# Weibull slope of a 1.5 nm gate oxide in the cell model

## Problem

A SiO₂ gate oxide of thickness $t_{\mathrm{ox}}$ = 1.5 nm on silicon is described by the following model. A film of area $A$ is divided into cubic cells of edge $a_0$. It then consists of $N=A/a_0^2$ columns, each a stack of $n=t_{\mathrm{ox}}/a_0$ cells reaching from the silicon to the gate. Both $N$ and $n$ are whole numbers. The premises are:

1. A gate voltage $V$ is applied at time $t=0$ to a film without defects. Voltage and temperature then stay constant, and a cell that has become defective stays defective.
2. The probability that a given cell is defective at time $t$, called the cell occupancy, is $\lambda(t)=(t/\tau)^{\alpha}$ for $0\le t\le\tau$. The exponent $\alpha>0$ and the time constant $\tau$ are the same for all cells.
3. The cells become defective independently of one another.
4. The film breaks down at the first moment at which all $n$ cells of some column are defective. Chains of defects that pass from one column to another do not count.
5. The time constant depends on voltage as $\tau(V)=\tau_s\,(V_s/V)^m$, where $\tau_s$ is its value at the stress voltage $V_s$. It does not depend on area. The parameters $\alpha$ and $a_0$ do not depend on voltage, area or thickness.

The values of $a_0$, $\alpha$ and $m$ in the table are assumed, and the test reading is made up for the exercise. All numerical results therefore belong to the model film. Test and operation take place at the same temperature.

| Quantity | Symbol | Value |
|---|---|---|
| Oxide thickness | $t_{\mathrm{ox}}$ | 1.5 nm |
| Cell edge (assumed) | $a_0$ | 0.5 nm |
| Time exponent (assumed) | $\alpha$ | 0.4 |
| Voltage exponent (assumed) | $m$ | 40 |
| Area of a test capacitor | $A_T$ | 10⁻⁶ cm² |
| Stress voltage | $V_s$ | 2.5 V |
| Characteristic life of the test capacitors at $V_s$ | $\eta_T$ | 100 s |
| Total gate area of a product | $A_P$ | 0.1 cm² |
| Operating voltage | $V_{\mathrm{op}}$ | 1.1 V |
| Allowed failed fraction of products | $q$ | 10⁻⁴ |
| Required service life | $L$ | 10 years |
| Length of one year | | 3.15576 × 10⁷ s |

**Conventions.** $F(t)$ is the probability that a film has broken down by time $t$. The cumulative hazard is $H=-\ln(1-F)$, and the Weibull plot shows $W=\ln H$ against $\ln t$. A Weibull distribution with slope $\beta$ and characteristic life $\eta$ is

$$F_W(t)=1-\exp\left[-(t/\eta)^{\beta}\right].$$

Its plot is the straight line $W=\beta\ln(t/\eta)$, and $F_W(\eta)=1-1/e$. For any distribution, the local slope is $\beta_{\mathrm{loc}}=dW/d\ln t$.

**Tasks.**

(a) Derive $F(t)$ from the premises.

(b) Show that at low cell occupancy $F$ takes the Weibull form, and find $\beta$ and $\eta$. Bound the errors of this form in the slope and in the probability.

(c) For the test capacitor, calculate $\beta$, $\tau_s$, and the occupancy and mean density of defective cells at $t=\eta_T$. Evaluate the error bounds.

(d) Compare the film with films of 1.0 nm, 2.0 nm and 3.0 nm of the same area, each stressed so that $\tau=\tau_s$. Give the slope, the characteristic life and the ratio of the times by which 9/10 and 1/10 of the films have failed. Which of the films have a failure rate that falls with time?

(e) A product fails at the first breakdown anywhere in its gate area. Find the time at which the fraction $q$ of products has failed at $V_{\mathrm{op}}$, and the highest voltage at which the required life is met.

(f) By what factor is that time misjudged if the slope of the 3.0 nm film is used with the same test reading? What is the smallest slope for which the projection meets the requirement?

(g) Replace premise 2 by a Poisson arrival of defects in each cell, with mean number $(t/\tau)^{\alpha}$. Find the local slope. Evaluate it at the time when one complete column is expected, for the test capacitor and for a small gate of area $A_S$ = 400 nm², each at 1.5 nm and at 3.0 nm.

## Solution

### (a) Distribution of the breakdown time

Call a column complete when all its $n$ cells are defective. The cells are independent, so the probability that a given column is complete at time $t$ is the product of $n$ equal factors:

$$p(t)=\lambda^n=\left(\frac{t}{\tau}\right)^{\alpha n}. \tag{1}$$

Defects are permanent, so a film has survived up to time $t$ if and only if none of its columns is complete at $t$. Different columns share no cells and are therefore independent. The survival probability is $(1-p)^N$, and

$$F(t)=1-(1-p)^N=1-\left[1-\left(\frac{t}{\tau}\right)^{\alpha n}\right]^N,\qquad 0\le t\le\tau. \tag{2}$$

For $0<t<\tau$ the cumulative hazard and the ordinate of the Weibull plot follow as

$$H=-N\ln(1-p),\qquad W=\ln N+\ln\left[-\ln(1-p)\right]. \tag{3}$$

The area enters $W$ through the additive term $\ln N$. A change of area thus shifts the plot vertically and leaves the slope at a given time unchanged. The number of complete columns is binomially distributed with mean $Np$.

### (b) The Weibull form and its error

For $0<p<1$ the series $-\ln(1-p)=p+p^2/2+p^3/3+\dots$ has positive terms. It is bounded below by its first term and above by the geometric series $p+p^2+p^3+\dots$, so that

$$p\le-\ln(1-p)\le\frac{p}{1-p}. \tag{4}$$

Hence $H$ lies between $Np$ and $Np/(1-p)$. Since $p=\lambda^n\le\lambda$, low occupancy implies $p\ll1$, and to first order in $p$

$$H=Np=N\left(\frac{t}{\tau}\right)^{\alpha n},\qquad W=\ln N+\alpha n\,\ln\frac{t}{\tau}. \tag{5}$$

This is a straight line in $\ln t$. Comparison with $H=(t/\eta)^{\beta}$ gives

$$\boxed{\;\beta=\alpha n=\alpha\,\frac{t_{\mathrm{ox}}}{a_0},\qquad \eta=\tau\,N^{-1/\beta}=\tau\left(\frac{a_0^2}{A}\right)^{1/\beta}\;} \tag{6}$$

The slope is a pure number, and $\eta$ has the unit of $\tau$. Equation (6) holds under premises 1 to 4 for $p\ll1$.

**Error in the slope.** Equation (1) gives $dp/d\ln t=\beta p$, and equation (3) gives $dW/dp=1/\{(1-p)[-\ln(1-p)]\}$. By the chain rule,

$$\beta_{\mathrm{loc}}=\beta\,g(p),\qquad g(x)=\frac{x}{(1-x)\left[-\ln(1-x)\right]}. \tag{7}$$

Inserting the two sides of (4) into $g$ yields

$$1\le g(p)\le\frac{1}{1-p}. \tag{8}$$

At $t=\eta$ the column probability is $p=1/N$. Up to that time the local slope therefore exceeds $\beta$ by a fraction of at most $1/(N-1)$.

**Error in the probability.** Put $z=Np=(t/\eta)^{\beta}$, so that $F_W=1-e^{-z}$ and

$$F-F_W=e^{-z}\left[1-e^{z}(1-p)^N\right].$$

The inequality $1-p\le e^{-p}$ shows that the bracket is not negative. The inequality $e^{p}\ge1+p$, followed by Bernoulli's inequality, gives

$$e^{z}(1-p)^N\ge(1-p^2)^N\ge1-Np^2=1-\frac{z^2}{N}.$$

The function $z^2e^{-z}$ has its maximum $4/e^2$ at $z=2$. Throughout $0\le t\le\tau$, therefore,

$$0\le F-F_W\le\frac{z^2e^{-z}}{N}\le\frac{4}{e^2N}. \tag{9}$$

### (c) The test capacitor

The numbers of cells per column and of columns are

$n=t_{\mathrm{ox}}/a_0$ = (1.5 nm)/(0.5 nm) = 3,

$N_T=A_T/a_0^2$ = (1.00 × 10⁸ nm²)/(0.5 nm)² = 4.00 × 10⁸.

By (6) the Weibull slope is

$\beta=\alpha n$ = 0.4 × 3 = **1.20**.

Solving the second part of (6) for the time constant gives

$\tau_s=\eta_T\,N_T^{1/\beta}$ = 100 s × 1.47 × 10⁷ = **1.47 × 10⁹ s**.

At the characteristic life $N\lambda^n=1$, so the occupancy is

$$\lambda_\eta=N^{-1/n}. \tag{10}$$

For the test capacitor $\lambda_\eta$ = **0.00136**. Each cell has the volume $a_0^3$, so the mean density of defective cells is

$\lambda_\eta/a_0^3$ = 0.00136/(1.25 × 10⁻²² cm³) = **1.09 × 10¹⁹ cm⁻³**.

At this time a capacitor contains on average $nN_T\lambda_\eta$ = 1.63 × 10⁶ defective cells and one complete column.

By (8), the relative error of the slope up to $\eta_T$ is at most 2.50 × 10⁻⁹. By (9), the Weibull form differs from (2) by at most 1.35 × 10⁻⁹ in probability. The latter bound justifies identifying the test reading with the parameter $\eta$ of equation (6).

### (d) Dependence on thickness

According to (6), the slope is proportional to the thickness at the whole multiples of $a_0$ for which the model is defined. The constant of proportionality is

$\alpha/a_0$ = 0.4/(0.5 nm) = 0.800 nm⁻¹.

Each added layer of cells supplies one more factor $\lambda\propto t^{\alpha}$ to the column probability and so raises the slope by $\alpha$. Written in terms of the occupancy, equation (5) reads $W=\ln N+n\ln\lambda$. The slope against $\ln\lambda$ is thus the cell count $n$, and the factor $\alpha=d\ln\lambda/d\ln t$ converts it into the slope against $\ln t$.

Solving $F_W(t_f)=f$ for the time $t_f$ at which a fraction $f$ has failed gives

$$t_f=\eta\left[-\ln(1-f)\right]^{1/\beta}. \tag{11}$$

The characteristic life cancels from the ratio of two such times:

$$\frac{t_{9/10}}{t_{1/10}}=\left[\frac{\ln10}{\ln(10/9)}\right]^{1/\beta}. \tag{12}$$

Equations (6), (10) and (12), with $N=N_T$ and $\tau$ = 1.47 × 10⁹ s for every film, give the following values.

| $t_{\mathrm{ox}}$ (nm) | $n$ | $\beta$ | $\lambda_\eta$ | $\eta$ (s) | $t_{9/10}/t_{1/10}$ |
|---|---|---|---|---|---|
| 1.0 | 2 | 0.800 | 5.00 × 10⁻⁵ | 0.0261 | 47.3 |
| 1.5 | 3 | 1.20 | 0.00136 | 100 | 13.1 |
| 2.0 | 4 | 1.60 | 0.00707 | 6200 | 6.87 |
| 3.0 | 6 | 2.40 | 0.0368 | 3.84 × 10⁵ | 3.62 |

At equal $\tau$, a thinner film breaks down at a lower occupancy and hence earlier. Its breakdown times are also spread more widely on a logarithmic scale. The logarithm of the ratio (12) is proportional to $1/t_{\mathrm{ox}}$, so halving the thickness from 3.0 nm to 1.5 nm squares the ratio, from 3.62 to 13.1.

The failure rate of the surviving films is $(dF/dt)/(1-F)=dH/dt$. In the Weibull form it is

$$\frac{dH}{dt}=\frac{\beta}{\eta}\left(\frac{t}{\eta}\right)^{\beta-1}. \tag{13}$$

It falls with time for $\beta<1$, that is, for thicknesses below

$a_0/\alpha$ = (0.5 nm)/0.4 = 1.25 nm.

**The 1.0 nm film has a falling failure rate.** The other three, including the 1.5 nm film, have rising rates.

The logarithm of the cumulative hazard, $W=\ln H$, is plotted against the stress time for the four films in the Weibull form (5), with the area $A_T$ = 10⁻⁶ cm² and the time constant $\tau$ = 1.47 × 10⁹ s held fixed. Each line crosses $W=0$ at the characteristic life of its film. With increasing thickness this crossing moves to later times, and the slope against $\ln t$ grows in proportion to $t_{\mathrm{ox}}$, from 0.800 at 1.0 nm to 2.40 at 3.0 nm.

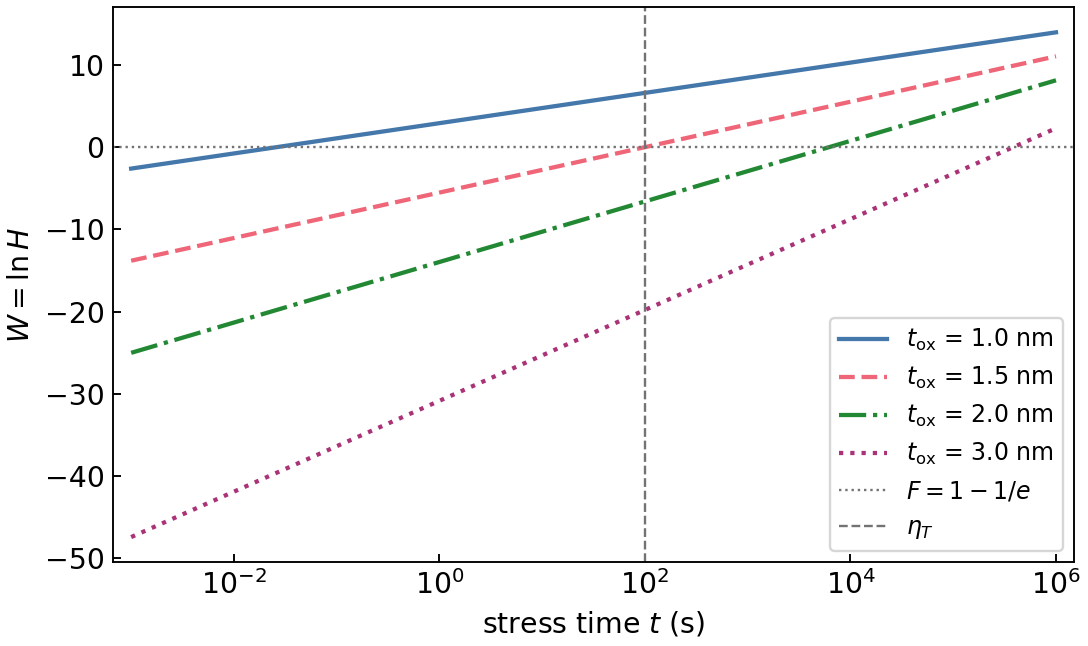

### (e) Projection to the product

The product is a film of $N_P=A_P/a_0^2$ = 4.00 × 10¹³ columns. By premise 5 it has the same slope as the test capacitor. Its time constant in operation is $G\tau_s$, with the acceleration factor

$G=(V_s/V_{\mathrm{op}})^m$ = 1.83 × 10¹⁴,

where $V_s/V_{\mathrm{op}}$ = (2.5 V)/(1.1 V). Writing (6) for the product and for the test capacitor and dividing one by the other eliminates $\tau_s$ and $a_0^2$:

$$\eta_P=\eta_T\,G\left(\frac{A_T}{A_P}\right)^{1/\beta}. \tag{14}$$

The area ratio is (10⁻⁶ cm²)/(0.1 cm²) = 1.00 × 10⁻⁵, and its power $1/\beta$ is 6.81 × 10⁻⁵. Thus

$\eta_P$ = 100 s × 1.83 × 10¹⁴ × 6.81 × 10⁻⁵ = 1.25 × 10¹² s.

Equation (11) with $f=q$ now gives the projection formula

$$t_q=\eta_T\,G\,K^{1/\beta},\qquad K=\frac{A_T}{A_P}\left[-\ln(1-q)\right]. \tag{15}$$

The pure number $K$ = 1.00 × 10⁻⁹ combines the step to a larger area with the step to a smaller failed fraction. With $[-\ln(1-q)]^{1/\beta}$ = 4.64 × 10⁻⁴,

$t_q$ = 1.25 × 10¹² s × 4.64 × 10⁻⁴ = 5.78 × 10⁸ s = **18.3 years**.

The column probability at this time is $p=-\ln(1-q)/N_P$ = 2.50 × 10⁻¹⁸, so the condition $p\ll1$ is fulfilled.

The required life is $L$ = 3.16 × 10⁸ s. Since $t_q>L$, **the model product meets the requirement**. The fraction that has failed at the end of the service life is

$1-\exp[-(L/\eta_P)^{\beta}]$ = 4.84 × 10⁻⁵,

which is below the allowed 10⁻⁴.

By premise 5 and equation (15), $t_q$ is proportional to $V^{-m}$. The highest admissible voltage is the one at which $t_q$ has dropped to $L$:

$$V_{\max}=V_{\mathrm{op}}\left(\frac{t_q}{L}\right)^{1/m}. \tag{16}$$

Here $t_q$ is the value at $V_{\mathrm{op}}$, and $t_q/L$ = 1.83. Therefore

$V_{\max}$ = 1.1 V × 1.015 = **1.12 V**.

### (f) Effect of a wrong slope

The reading $\eta_T$, the factor $G$ and the number $K$ are held fixed. If a slope $\beta'$ replaces $\beta$ in (15), the projected time changes by the factor

$$\frac{t_q'}{t_q}=K^{\,1/\beta'-1/\beta}. \tag{17}$$

Because $K<1$, a slope that is too large makes the projected life too long. The slope $\beta'$ = 2.40 of the 3.0 nm film gives a factor of **5620**. The projection would then read 1.03 × 10⁵ years in place of 18.3 years.

The response to a small change of slope follows by differentiating $\ln t_q=\ln(\eta_TG)+(\ln K)/\beta$, with times expressed in seconds:

$$\frac{\partial\ln t_q}{\partial\ln\beta}=-\frac{\ln K}{\beta}. \tag{18}$$

For the 1.5 nm film this sensitivity is 17.3: to first order, a relative error in the slope is multiplied by this number in the projected life. At fixed $K$ the sensitivity is inversely proportional to the thickness, and for the 3.0 nm film it is 8.63.

Since $t_q$ increases with $\beta$, the smallest admissible slope follows from setting $t_q=L$ in (15):

$$\beta_{\min}=\frac{\ln K}{\ln\left[L/(G\eta_T)\right]}. \tag{19}$$

With $L/(G\eta_T)$ = (3.16 × 10⁸ s)/(1.83 × 10¹⁶ s) = 1.73 × 10⁻⁸, the result is $\beta_{\min}$ = **1.16**. It lies 3.4 % below the slope of the model film.

### (g) Poisson arrival of defects

Let each cell receive defects independently, with mean number $u=(t/\tau)^{\alpha}$ for all $t\ge0$, and call a cell defective once it holds at least one. The Poisson probability of no defect is $e^{-u}$, so

$$\lambda=1-e^{-u}. \tag{20}$$

To first order in $u$ this is the law of premise 2. Using $du/d\ln t=\alpha u$, $e^{-u}=1-\lambda$ and $u=-\ln(1-\lambda)$, we obtain

$$\frac{d\ln\lambda}{d\ln t}=\frac{\alpha u\,e^{-u}}{1-e^{-u}}=\alpha\,\frac{(1-\lambda)\left[-\ln(1-\lambda)\right]}{\lambda}=\frac{\alpha}{g(\lambda)},$$

with the function $g$ of equation (7). The relations $p=\lambda^n$ and (3) were derived without using the time law, so they still hold. They give $d\ln p/d\ln\lambda=n$ and $dW/d\ln p=g(p)$. The product of the three derivatives is

$$\beta_{\mathrm{loc}}=\alpha n\,\frac{g(\lambda^n)}{g(\lambda)}. \tag{21}$$

Applying (8) to both factors bounds the local slope:

$$\beta\,(1-\lambda)\le\beta_{\mathrm{loc}}\le\frac{\beta}{1-\lambda^n}. \tag{22}$$

Both bounds tend to $\beta=\alpha t_{\mathrm{ox}}/a_0$ as $\lambda\to0$. Multiplying the logarithmic series by $(1-\lambda)/\lambda$ gives

$$\frac{1}{g(\lambda)}=1-\sum_{k=1}^{\infty}\frac{\lambda^k}{k(k+1)}=1-\frac{\lambda}{2}-\frac{\lambda^2}{6}-\dots \tag{23}$$

For $n\ge2$ the factor $g(\lambda^n)$ contributes nothing in first order, and the relative deficit of the slope, $1-\beta_{\mathrm{loc}}/\beta$, is $\lambda/2$ to that order.

One complete column is expected when $N\lambda^n=1$, that is, at the occupancy (10). The small gate has

$N_S=A_S/a_0^2$ = (400 nm²)/(0.5 nm)² = 1600

columns. Equation (21) then gives the following values.

| Structure | $t_{\mathrm{ox}}$ (nm) | $\lambda$ | $\beta$ | $\beta_{\mathrm{loc}}$ | Deficit (%) |
|---|---|---|---|---|---|
| Test capacitor | 1.5 | 0.00136 | 1.200 | 1.199 | 0.068 |
| Test capacitor | 3.0 | 0.0368 | 2.400 | 2.355 | 1.9 |
| Small gate | 1.5 | 0.0855 | 1.200 | 1.148 | 4.4 |
| Small gate | 3.0 | 0.292 | 2.400 | 2.009 | 16 |

The deficit is larger for the smaller area and for the thicker film, because each raises the occupancy $N^{-1/n}$ at which a column is expected to be complete. Under premise 2, the bound (8) limits the change of slope for the small gate to 0.063 % at either thickness. The deficits in its two rows thus come from the saturation of the occupancy in (20).

With the power law of premise 2, the condition $\lambda^n\ll1$ suffices for $\beta=\alpha t_{\mathrm{ox}}/a_0$. With Poisson arrival, the same slope is obtained under the stronger condition $\lambda\ll1$. The 1.5 nm test capacitor satisfies both conditions at its characteristic life, and under either law its slope there equals **1.20** to better than one part in a thousand.